# Mayer bond order and free valence of triplet O₂: what changes when the wave function is not a single determinant?

**Question**

For a determinant with density matrix $P$, spin density matrix $P^{\mathrm s}$ and overlap matrix $S$, Mayer's bond order, valence and free valence are

$$B_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}\left[(PS)_{\mu\nu}(PS)_{\nu\mu}+(P^{\mathrm s}S)_{\mu\nu}(P^{\mathrm s}S)_{\nu\mu}\right],$$

$$V_A=2\sum_{\mu\in A}(PS)_{\mu\mu}-\sum_{\mu,\nu\in A}(PS)_{\mu\nu}(PS)_{\nu\mu},$$

$$F_A=\sum_{\mu,\nu\in A}(P^{\mathrm s}S)_{\mu\nu}(P^{\mathrm s}S)_{\nu\mu},$$

and they obey the sum rule $V_A=\sum_{B\ne A}B_{AB}+F_A$. For triplet O₂ in a basis of 2p functions I get $B_{AB}=2$, $F_A=1/2$ and $V_A=5/2$.

The three definitions contain just $P$, $P^{\mathrm s}$ and $S$, so I can evaluate them for a correlated wave function too. At which step does the derivation use the determinant? What is the first correction without that assumption, and how large is it for O₂?

---

**Answer**

The determinant is used twice. It factorises the pair density, which identifies $B_{AB}$ with the correlation between the populations of two atoms. It also makes the density matrix of each spin idempotent, which gives the sum rule.

When double excitations are mixed in, the sum rule gains a term $u_A$ of second order in their amplitudes, while the bond index taken from the pair density can change at first order. In the model of O₂ set up below, with assumed parameters, $u_A$ is 0.149 and the index from the pair density falls from 2 to 1.12.

## Conventions

The basis functions $\chi_\mu$ are real and linearly independent, and each belongs to one atom. The wave function is built from them, is real and normalised, and has a definite electron number $N$ and spin projection $M_S$. For spin $\omega=\alpha,\beta$ its one-electron density matrix is $\sum_{\mu\nu}P^\omega_{\mu\nu}\chi_\mu(\mathbf r)\chi_\nu(\mathbf r')$, and

$$P=P^\alpha+P^\beta,\qquad P^{\mathrm s}=P^\alpha-P^\beta,\qquad D^\omega=P^\omega S .$$

Let $\Pi_A$ be the diagonal matrix with ones for the functions on atom $A$ and zeros elsewhere. The Mulliken population of that atom is $N_A=\sum_\omega\operatorname{tr}(\Pi_AD^\omega)$. In your formula for the bond order the products of an $\alpha$ factor with a $\beta$ factor cancel, leaving

$$B_{AB}=2\sum_\omega\operatorname{tr}\left(\Pi_AD^\omega\Pi_BD^\omega\right).\tag{1}$$

I use (1) for $B=A$ as well. Comparing it with the definitions of $V_A$ and $F_A$ gives

$$B_{AA}=2N_A-V_A+F_A .\tag{2}$$

Now take the natural spin orbitals, empty ones included, with occupations $0\le n_i\le1$. For each spin their coefficients form a square matrix $C$ with $C^{\mathsf T}SC=1$. With $n$ the diagonal matrix of occupations, $P^\omega=CnC^{\mathsf T}$ and $D^\omega=CnC^{-1}$.

The Mulliken partition gives atom $A$ that part of the overlap of orbitals $i$ and $j$ which comes from the functions on $A$ in the expansion of orbital $j$. These parts form a matrix $q^A$, with zero elements between different spins, and define a population operator:

$$q^A=C^{\mathsf T}S\,\Pi_AC=C^{-1}\Pi_AC,\qquad \hat N_A=\sum_{ij}q^A_{ij}\,a_i^\dagger a_j .$$

The matrices $q^A$ need not be symmetric, but they inherit $q^Aq^B=\delta_{AB}\,q^A$ and $\sum_Aq^A=1$ from the $\Pi_A$. Also $\langle\hat N_A\rangle=N_A$. None of this has used a determinant.

## Where the determinant enters

**First use: the pair density.** Applying the Mulliken partition to both electrons of the pair density gives the pair population

$$N_{AB}=\sum_{ijkl}q^A_{ij}\,q^B_{kl}\,\langle a_i^\dagger a_k^\dagger a_la_j\rangle=\langle\hat N_A\hat N_B\rangle-\delta_{AB}N_A ,$$

where the second form follows from the anticommutation rules. For any state, define the cumulant $\lambda$ by

$$\langle a_i^\dagger a_k^\dagger a_la_j\rangle=n_in_k\left(\delta_{ij}\delta_{kl}-\delta_{il}\delta_{kj}\right)+\lambda_{ik,jl}.$$

In a determinant the two electrons removed must be put back into the same two occupied orbitals, in either order, so $\lambda=0$.

The direct term contributes $N_AN_B$ to the pair population. The exchange term contributes $-\operatorname{tr}(nq^Anq^B)$, with the trace running over both spins, and by (1) this is $-B_{AB}/2$. Hence

$$N_{AB}=N_AN_B-\tfrac12B_{AB}+\Lambda_{AB},\qquad \Lambda_{AB}=\sum_{ijkl}q^A_{ij}\,q^B_{kl}\,\lambda_{ik,jl}.\tag{3}$$

So $B_{AB}$ is twice the Mulliken share of the exchange density for the ordered pair of atoms $A,B$. The index formed in the same way from the whole non-classical part of the pair density is, for $A\ne B$,

$$\tilde B_{AB}\equiv-2\left(\langle\hat N_A\hat N_B\rangle-N_AN_B\right)=B_{AB}-2\Lambda_{AB}.\tag{4}$$

For a determinant the two indices coincide.

**Second use: idempotency.** Sum (1) over all atoms $B$, including $A$, and use $\sum_B\Pi_B=1$:

$$\sum_BB_{AB}=2\sum_\omega\operatorname{tr}\left[\Pi_A(D^\omega)^2\right].\tag{5}$$

In a determinant each $n_i$ is 0 or 1, so $(D^\omega)^2=D^\omega$ and the right side is $2N_A$. Subtracting (2) gives your sum rule. Neither step required the $\alpha$ and $\beta$ orbitals to be equal, so the result holds for unrestricted determinants too.

## What replaces the sum rule

For a general state write $(D^\omega)^2=D^\omega-[D^\omega-(D^\omega)^2]$. The right side of (5) becomes $2N_A-u_A$, with

$$u_A=2\sum_\omega\operatorname{tr}\left\{\Pi_A\left[D^\omega-(D^\omega)^2\right]\right\}=2\sum_iq^A_{ii}\,n_i(1-n_i).\tag{6}$$

Subtracting (2) now gives

$$\boxed{V_A=\sum_{B\ne A}B_{AB}+F_A+u_A}\tag{7}$$

Each fractionally occupied spin orbital contributes to $u_A$ in proportion to its Mulliken weight $q^A_{ii}$ on the atom. The molecular total is $\sum_Au_A=2\sum_in_i(1-n_i)$. It vanishes for a determinant and is positive for any other state, because a state with all occupations 0 or 1 is a determinant.

The two uses of the assumption are connected. Since $\sum_B\hat N_B$ counts all the electrons, $\sum_BN_{AB}=(N-1)N_A$. Insert (3), together with $\sum_BB_{AB}=2N_A-u_A$, to find

$$u_A=-2\sum_B\Lambda_{AB}.\tag{8}$$

The defect in the sum rule is thus a row sum of the partitioned cumulant. Eliminating $B_{AB}$ and $u_A$ from (7) by means of (4) and (8) gives the sum rule for the other index:

$$V_A=\sum_{B\ne A}\tilde B_{AB}+F_A-2\Lambda_{AA}.\tag{9}$$

To count orders, let the state be proportional to $\Phi+\varepsilon\Phi'$, where $\Phi$ is a determinant and $\Phi'$ is a combination of its double excitations. By the Slater–Condon rules a one-electron operator has no matrix element between $\Phi$ and $\Phi'$. Therefore $D^\omega$ has no term linear in $\varepsilon$, and neither have $B_{AB}$, $V_A$, $F_A$ and $u_A$. A two-electron operator does connect $\Phi$ with $\Phi'$, so the individual $\Lambda_{AB}$ can be linear in $\varepsilon$. Equation (8) says that these linear terms cancel in the sum over $B$.

## A model of triplet O₂

Take the functions $2p_x$, $2p_y$ and $2p_z$ on each of the atoms $A$ and $B$, with $z$ along the bond. The 1s and 2s shells are assumed filled and without overlap with the 2p functions. They then have $D^\omega=1$ in their own block, contribute nothing to the terms of (7) and (9), and can be left out.

Choose the phases so that the overlap of corresponding functions on the two atoms is positive. Call it $S_\sigma$ for $z$ and $S_\pi$ for $x$ and $y$. Each direction, with its overlap $S_i$, has a bonding and an antibonding orbital:

$$b=\frac{\chi_A+\chi_B}{\sqrt{2(1+S_i)}},\qquad a=\frac{\chi_A-\chi_B}{\sqrt{2(1-S_i)}} .$$

Call a combination of a direction and a spin a channel. In the $M_S=1$ determinant of the configuration $\sigma_g^2\pi_u^4\pi_g^2$, the channels $x\alpha$ and $y\alpha$ are full. Each of the other four holds one electron in its bonding orbital. From here on $i,j,k$ number these four electrons:

$$1=z\alpha,\qquad2=z\beta,\qquad3=x\beta,\qquad4=y\beta .$$

Each of them is a two-level system. Let $Z_i$ and $X_i$ be its Pauli matrices in the basis $(b,a)$, with $Z_i=+1$ in the bonding orbital. The assumed Hamiltonian is

$$H=-\sum_it_iZ_i+U\hat Q^2,\qquad\hat Q=\tfrac12\sum_iX_i .\tag{10}$$

Here $2t_i>0$ is the splitting between $a$ and $b$, with $t_1=t_2=t_\sigma$ and $t_3=t_4=t_\pi$. The operator $\hat Q$ is the number of electrons transferred from $B$ to $A$, counted in the orthonormal atom-centred orbitals $(b\pm a)/\sqrt2$. Thus $U\ge0$ is the cost of turning two neutral atoms into an ion pair, and this charging energy is the model's whole interaction. It conserves the number of electrons in each channel, so the full channels stay full and 16 states remain. At $U=0$ the lowest of them is the determinant.

In the atom-centred basis the off-diagonal elements of $H$ are $-t_i$ or zero, and they connect all 16 states. By the Perron–Frobenius theorem the lowest state is nondegenerate and has positive coefficients in that basis. It is therefore unchanged by three permutations that leave $H$ unchanged:

- Symmetry in electrons 1 and 2 makes the $\sigma$ pair a singlet. With one unpaired $\alpha$ spin in each of the directions $x$ and $y$, the state stays a triplet.
- Symmetry in electrons 3 and 4 makes the two $\pi$ directions equivalent.
- Symmetry under exchange of the atoms gives $\langle X_i\rangle=0$, so $b$ and $a$ stay the natural orbitals.

### The indices from the one-electron density

Let $w_i$ be the probability that electron $i$ is in its antibonding orbital, with $w_1=w_2=w_\sigma$ and $w_3=w_4=w_\pi$. In the basis $(\chi_A,\chi_B)$ its channel has

$$D_i=C\begin{pmatrix}1-w_i&0\\0&w_i\end{pmatrix}C^{-1}=\frac12\begin{pmatrix}1&1-2w_i\\1-2w_i&1\end{pmatrix}.$$

The overlap has cancelled. A full channel has the unit matrix in place of $D_i$.

On atom $A$, therefore, $PS$ is diagonal with entries $1,\tfrac32,\tfrac32$ for $z,x,y$, and $P^{\mathrm s}S$ is diagonal with entries $0,\tfrac12,\tfrac12$. For all values of the $w_i$,

$$N_A=4,\qquad V_A=8-\left(1+\tfrac94+\tfrac94\right)=\tfrac52,\qquad F_A=\tfrac14+\tfrac14=\tfrac12 .$$

Equations (1) and (6) give

$$B_{AB}=\tfrac12\sum_i(1-2w_i)^2,\qquad u_A=2\sum_iw_i(1-w_i).\tag{11}$$

Setting $w_i=0$ recovers your values, with each of the four electrons supplying $1/2$ to the bond order. In general $B_{AB}=2-u_A$, as (7) requires. In this model the defect in the sum rule comes entirely out of the bond order.

### The index from the pair density

In the basis $(b,a)$ of one channel the Mulliken matrices are $q^A=\tfrac12(1+\tau_i)$ and $q^B=\tfrac12(1-\tau_i)$, where

$$\tau_i=\begin{pmatrix}0&r_i\\1/r_i&0\end{pmatrix},\qquad r_i=\sqrt{\frac{1+S_i}{1-S_i}},\qquad\tau_i^2=1 .$$

Each full channel puts one electron on each atom, so $\hat N_A=4+\tfrac12\sum_i\tau_i$ and $\hat N_B=4-\tfrac12\sum_i\tau_i$. In a real state $\langle\tau_i\rangle$ is proportional to $\langle X_i\rangle$ and so vanishes here. Equation (4) becomes

$$\tilde B_{AB}=\tfrac12\Big\langle\Big(\sum_i\tau_i\Big)^2\Big\rangle=2+\sum_{i<j}\langle\tau_i\tau_j\rangle .\tag{12}$$

At zero overlap $\tau_i=X_i$, and $\tilde B_{AB}=2\langle\hat Q^2\rangle$ is twice the variance of the transferred charge.

## The first correction

Expand the interaction as

$$U\hat Q^2=U+\frac U2\sum_{i<j}X_iX_j .$$

The term $X_iX_j$ takes the determinant $|0\rangle$ to the state $|ij\rangle$, in which electrons $i$ and $j$ are antibonding. The matrix element is $U/2$ and the excitation energy is $2(t_i+t_j)$. First-order perturbation theory gives

$$|\Psi\rangle=|0\rangle-\sum_{i<j}c_{ij}|ij\rangle+O(U^2),\qquad c_{ij}=c_{ji}=\frac{U}{4(t_i+t_j)} .$$

There are six pairs: one $\sigma\sigma$, four $\sigma\pi$ and one $\pi\pi$.

Electron $i$ is antibonding in the three excited states that contain it, so $w_i=\sum_{j\ne i}c_{ij}^2+O(U^3)$. Each pair occurs twice in the sum over $i$ in (11). The leading term of $u_A$ is then $4\sum_{i<j}c_{ij}^2$, that is,

$$u_A=U^2\left[\frac1{16t_\sigma^2}+\frac1{(t_\sigma+t_\pi)^2}+\frac1{16t_\pi^2}\right]+O(U^3).\tag{13}$$

For the index (12) we need $\langle0|\tau_i\tau_j|ij\rangle=r_ir_j$ and $\langle ij|\tau_i\tau_j|0\rangle=1/(r_ir_j)$. The cross terms between the determinant and the excitations give $\langle\tau_i\tau_j\rangle=-\kappa_{ij}c_{ij}+O(U^2)$, with

$$\kappa_{ij}=r_ir_j+\frac1{r_ir_j}=\frac{2(1+S_iS_j)}{\sqrt{(1-S_i^2)(1-S_j^2)}} .$$

Adding the six pairs,

$$2-\tilde B_{AB}=U\left[\frac{\kappa_{\sigma\sigma}}{8t_\sigma}+\frac{\kappa_{\sigma\pi}}{t_\sigma+t_\pi}+\frac{\kappa_{\pi\pi}}{8t_\pi}\right]+O(U^2).\tag{14}$$

To first order, (4) and (8) then give $\Lambda_{AB}=-\Lambda_{AA}=\tfrac12\sum_{i<j}\kappa_{ij}c_{ij}$. The repulsion moves pair population from "both electrons on one atom" to "one on each atom". At this order it does so without changing either one-electron density matrix, which is why $B_{AB}$ has no linear term.

The next order shows which parameter controls the expansion. Set the coefficient of $|0\rangle$ to 1, call that of $|ij\rangle$ $-c'_{ij}$, and project the Schrödinger equation on $|ij\rangle$. The interaction reaches this state from $|0\rangle$, and also from $|ik\rangle$ and $|jk\rangle$ by moving one excitation. The quadruple excitation and the second-order energy shift enter this equation at third order. Hence

$$c'_{ij}=c_{ij}(1-\gamma_{ij})+O(U^3),\qquad\gamma_{ij}=\sum_{k\ne i,j}(c_{ik}+c_{jk}).\tag{15}$$

For $U>0$ each $\gamma_{ij}$ is a sum of four positive amplitudes, so the second-order term reduces every amplitude.

## How large it is

Take the assumed model parameters $t_\sigma$ = 6 eV, $t_\pi$ = 3 eV, $U$ = 4 eV, $S_\sigma$ = 0.3 and $S_\pi$ = 0.15. All the numbers below belong to this model.

The first-order amplitudes are $c_{\sigma\sigma}$ = 0.0833, $c_{\sigma\pi}$ = 0.111 and $c_{\pi\pi}$ = 0.167. The leading term (13) gives $u_A$ = 0.336, and the leading term (14) gives $2-\tilde B_{AB}$ = 1.53.

The relative corrections in (15) are $\gamma_{\sigma\sigma}=\gamma_{\pi\pi}$ = 0.444 and $\gamma_{\sigma\pi}$ = 0.472. To include all orders, diagonalise the $16\times16$ matrix (10) and evaluate (11) and (12) in its lowest state. The table compares the two routes, with three smaller assumed values of $U$ added.

| $U$ (eV) | $u_A$, leading term | $u_A$, diagonalised | $2-\tilde B_{AB}$, leading term | $2-\tilde B_{AB}$, diagonalised |
|---|---|---|---|---|
| 0.25 | 0.00131 | 0.00124 | 0.0958 | 0.0919 |
| 1 | 0.0210 | 0.0168 | 0.383 | 0.326 |
| 2 | 0.0841 | 0.0542 | 0.767 | 0.563 |
| 4 | 0.336 | 0.149 | 1.53 | 0.880 |

The leading terms exceed the diagonalised values in every row. At $U$ = 4 eV they do so by a factor of 2.3 for $u_A$ and 1.7 for $2-\tilde B_{AB}$, so I use the diagonalised state from here on.

The reduction of each bond index from 2, namely $2-B_{AB}=u_A$ and $2-\tilde B_{AB}$, is plotted against $U$ on logarithmic axes for $t_\sigma$ = 6 eV, $t_\pi$ = 3 eV, $S_\sigma$ = 0.3 and $S_\pi$ = 0.15. The leading terms (13) and (14) are straight lines of slope 2 and 1, so at small $U$ Mayer's index changes far less than the index from the pair density. The diagonalised values follow these lines at first and fall increasingly below them as $U$ grows.

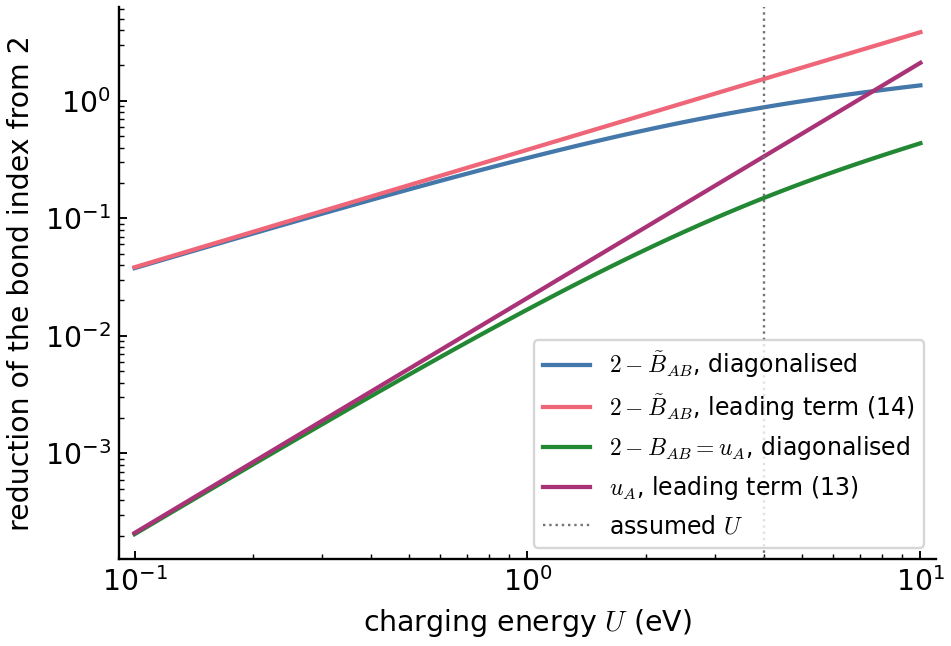

In that state the determinant has a weight of 96.3 percent, and the antibonding occupations per electron are $w_\sigma$ = 0.0146 and $w_\pi$ = 0.0235. The partitioned cumulant has $\Lambda_{AB}$ = 0.366 and $\Lambda_{AA}$ = -0.440. These have opposite signs and partly cancel in (8). The two sum rules read:

| Sum rule | Valence | Bond index | Free valence | Correction |
|---|---|---|---|---|
| Determinant | 5/2 | 2 | 1/2 | 0 |
| Equation (7) | 5/2 | $B_{AB}$ = 1.851 | 1/2 | $u_A$ = 0.149 |
| Equation (9) | 5/2 | $\tilde B_{AB}$ = 1.120 | 1/2 | $-2\Lambda_{AA}$ = 0.880 |

Overlap affects the last row but not the one above it. With both overlaps set to zero at fixed $t_\sigma$, $t_\pi$ and $U$, $B_{AB}$ keeps its value and $\tilde B_{AB}$ becomes 1.215.

If you compute the free valence as the remainder $V_A-B_{AB}$, you obtain $F_A+u_A$ = 0.649 instead of $1/2$. The Mulliken spin populations are the same as in the determinant, so the excess measures fractional occupation of the natural orbitals and adds no spin to either atom.

Dropping the single determinant thus lowers Mayer's $B_{AB}$ in this model of triplet O₂ by 7.5 percent, through a term that starts at second order in $U$. It lowers the index $\tilde B_{AB}$ of the full pair density by 44 percent, through a term that starts at first order.